# Copper from CuO cycles: how much oxide between two H₂ steps?

## Setup

- One block: $n$ oxide ALD cycles of duration $t_c$, then one H₂ step that reduces the whole block to Cu. Blocks repeat.
- Each reduction step costs a fixed overhead $t_0$ (purging, switching) plus the reduction time $t_\text{red}$.
- Each cycle adds an oxide thickness $g$, so a block has thickness $h=ng$.
- Temperature and H₂ pressure are fixed. Reaction: CuO + H₂ → Cu + H₂O. Water leaves without holding up the reaction.

**Reduction time.** A planar front moves down from the outer surface. When it has consumed oxide to depth $x$, a Cu layer of thickness $rx$ lies above it. Symbols:

- $c_s$: H₂ concentration just inside the outer surface, held constant
- $c_i$: H₂ concentration at the front
- $D$: diffusivity of H₂ in the product layer
- $k$: first-order rate constant at the front
- $N_o$: CuO formula units per oxide volume

In the quasi-steady state the diffusion flux equals the reaction flux:

$$J=\frac{D(c_s-c_i)}{rx}=k c_i\quad\Rightarrow\quad J=\frac{c_s}{1/k+rx/D}.$$

One H₂ is used per CuO, so $N_o\,dx/dt=J$. Integration from $0$ to $h$ gives

$$t_\text{red}=\frac{h}{v}+\frac{h^2}{B},\qquad v=\frac{k c_s}{N_o},\qquad B=\frac{2Dc_s}{rN_o}.$$

With $h=ng$:

$$t_\text{red}=an+bn^2,\qquad a=\frac{g}{v},\qquad b=\frac{g^2}{B}.$$

The term $an$ comes from the interface reaction, $bn^2$ from diffusion through the product layer.

**Quantity to minimise:** time per oxide cycle,

$$\tau(n)=\frac{nt_c+t_0+an+bn^2}{n}.$$

**Numbers.** Given: $t_c=$ 10 s, $t_0=$ 120 s. Assumed model parameters: $g=$ 0.04 nm, $v=$ 0.01 nm/s, $B=$ 0.032 nm²/s. Hence $a=$ 4 s and $b=$ 0.0500 s.

## Wrong attempt (the answer below is false)

1. Per oxide cycle, the overhead costs $t_0/n$. It falls with $n$.
2. Per oxide cycle, the reduction costs $a+bn$. It rises with $n$.
3. The best $n$ is where the two costs are equal:

$$\frac{t_0}{n}=a+bn.$$

4. Solve $bn^2+an-t_0=0$ for the positive root:

$$n_w=\frac{\sqrt{a^2+4bt_0}-a}{2b}.\qquad\textbf{(wrong)}$$

In the model: $n_w=$ 23.2, rounded to 23 cycles per block. The false conclusion is that a slow interface reaction calls for thinner oxide blocks.

## Symptom

**Try one more cycle.** If $n_w$ were the optimum, a longer block would not be faster. Insert numbers into $\tau$:

- $n=$ 23: $\tau=$ 20.37 s
- $n=$ 24: $\tau=$ 20.20 s

The longer block is faster. The slope says the same for any $a>0$. Since $d\tau/dn=b-t_0/n^2$ and $t_0/n_w=a+bn_w$,

$$\left.\frac{d\tau}{dn}\right|_{n_w}=b-\frac{a+bn_w}{n_w}=-\frac{a}{n_w}<0.$$

**Switch off diffusion.** For $b\to0$ the attempt gives $n_w\to t_0/a$, a finite optimum. But then $\tau=t_c+a+t_0/n$, which falls for every $n$ and has no minimum at finite $n$.

## Faulty line

Line 3. At an interior minimum of a sum, the *slopes* of the terms cancel. Their values need not be equal.

- Slope of $t_0/n$: $-t_0/n^2$
- Slope of $bn$: $b$
- Slope of $a$: zero

The linear reduction time $an$ becomes the constant $a$ after division by $n$. It raises the whole curve $\tau(n)$ and leaves its minimum in place. Line 3 lets this constant take part in the balance and so shifts the optimum.

The plot below shows the costs per oxide cycle and their sum, without the constant $t_c$, for $t_0=$ 120 s, $a=$ 4 s and $b=$ 0.0500 s. The curves $t_0/n$ and $a+bn$ cross at $n_w$, where the sum is still falling. Its minimum lies at larger $n$, where $t_0/n$ crosses $bn$ alone.

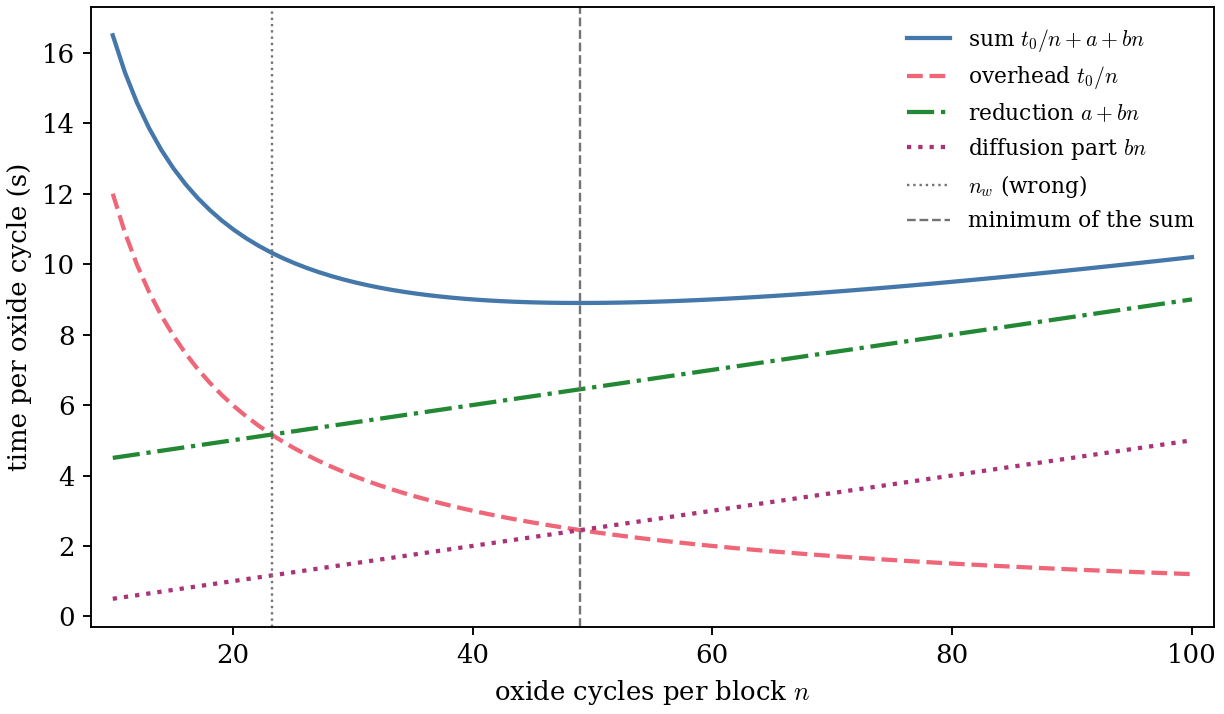

## Mended derivation

Divide first:

$$\tau(n)=t_c+a+\frac{t_0}{n}+bn.$$

Complete the square in the two terms that depend on $n$:

$$\tau(n)=t_c+a+2\sqrt{t_0b}+\left(\sqrt{\frac{t_0}{n}}-\sqrt{bn}\right)^2.$$

The square is never negative. It vanishes when $t_0/n=bn$. Therefore, for continuous $n>0$,

$$\boxed{n^*=\sqrt{\frac{t_0}{b}},\qquad \tau^*=t_c+a+2\sqrt{t_0b}}$$

**Oxide thickness.** With $b=g^2/B$:

$$h^*=n^*g=\sqrt{Bt_0}.$$

- $v$ has dropped out: at fixed $B$ and $t_0$, the interface reaction does not affect the optimal thickness.
- $g$ has dropped out too: it sets how many cycles make up $h^*$.
- At $h^*$ the diffusion part of the reduction time, $h^{*2}/B$, equals $t_0$.

**Whole cycles.** One more cycle per block changes the time by

$$\tau(n+1)-\tau(n)=b-\frac{t_0}{n(n+1)}.$$

This difference increases with $n$. A best integer is therefore the smallest $n$ with $n(n+1)\ge t_0/b$.

**In the model:** $n^*=$ 49.0, $h^*=$ 1.96 nm, $\tau^*=$ 18.9 s. The best integer is 49.

## Size of the error

**Block length.** Let $\alpha=a/(2\sqrt{bt_0})$. Then

$$\frac{n_w}{n^*}=\sqrt{1+\alpha^2}-\alpha.$$

This is below 1 for every $a>0$: the slip makes the blocks too short. Here $\alpha=$ 0.816 and $n_w/n^*=$ 0.474.

**Time per cycle.** At $n_w$, $t_0/n_w+bn_w=a+2bn_w=\sqrt{a^2+4bt_0}$. So

$$\tau(n_w)-\tau^*=\sqrt{a^2+4bt_0}-2\sqrt{bt_0},$$

which is 1.43 s per oxide cycle here.

**A whole film.** Take 1127 oxide cycles, the product of the two integer block lengths. The film then divides into whole blocks either way.

| | Correct | Wrong |
|---|---:|---:|
| Oxide cycles per block | 49 | 23 |
| Oxide per block (nm) | 1.96 | 0.920 |
| Number of H₂ steps | 23 | 49 |
| Oxide cycles, total (s) | 11270 | 11270 |
| Interface part of reduction (s) | 4508 | 4508 |
| Diffusion part of reduction (s) | 2761 | 1296 |
| Overhead (s) | 2760 | 5880 |
| Film time (s) | 21299 | 22954 |

The interface part is the same in both columns: it depends on the total oxide, not on how the oxide is divided. The short blocks save diffusion time but lose more in overhead. Net loss in this model: 27.6 min, or 7.8 % of the correct film time.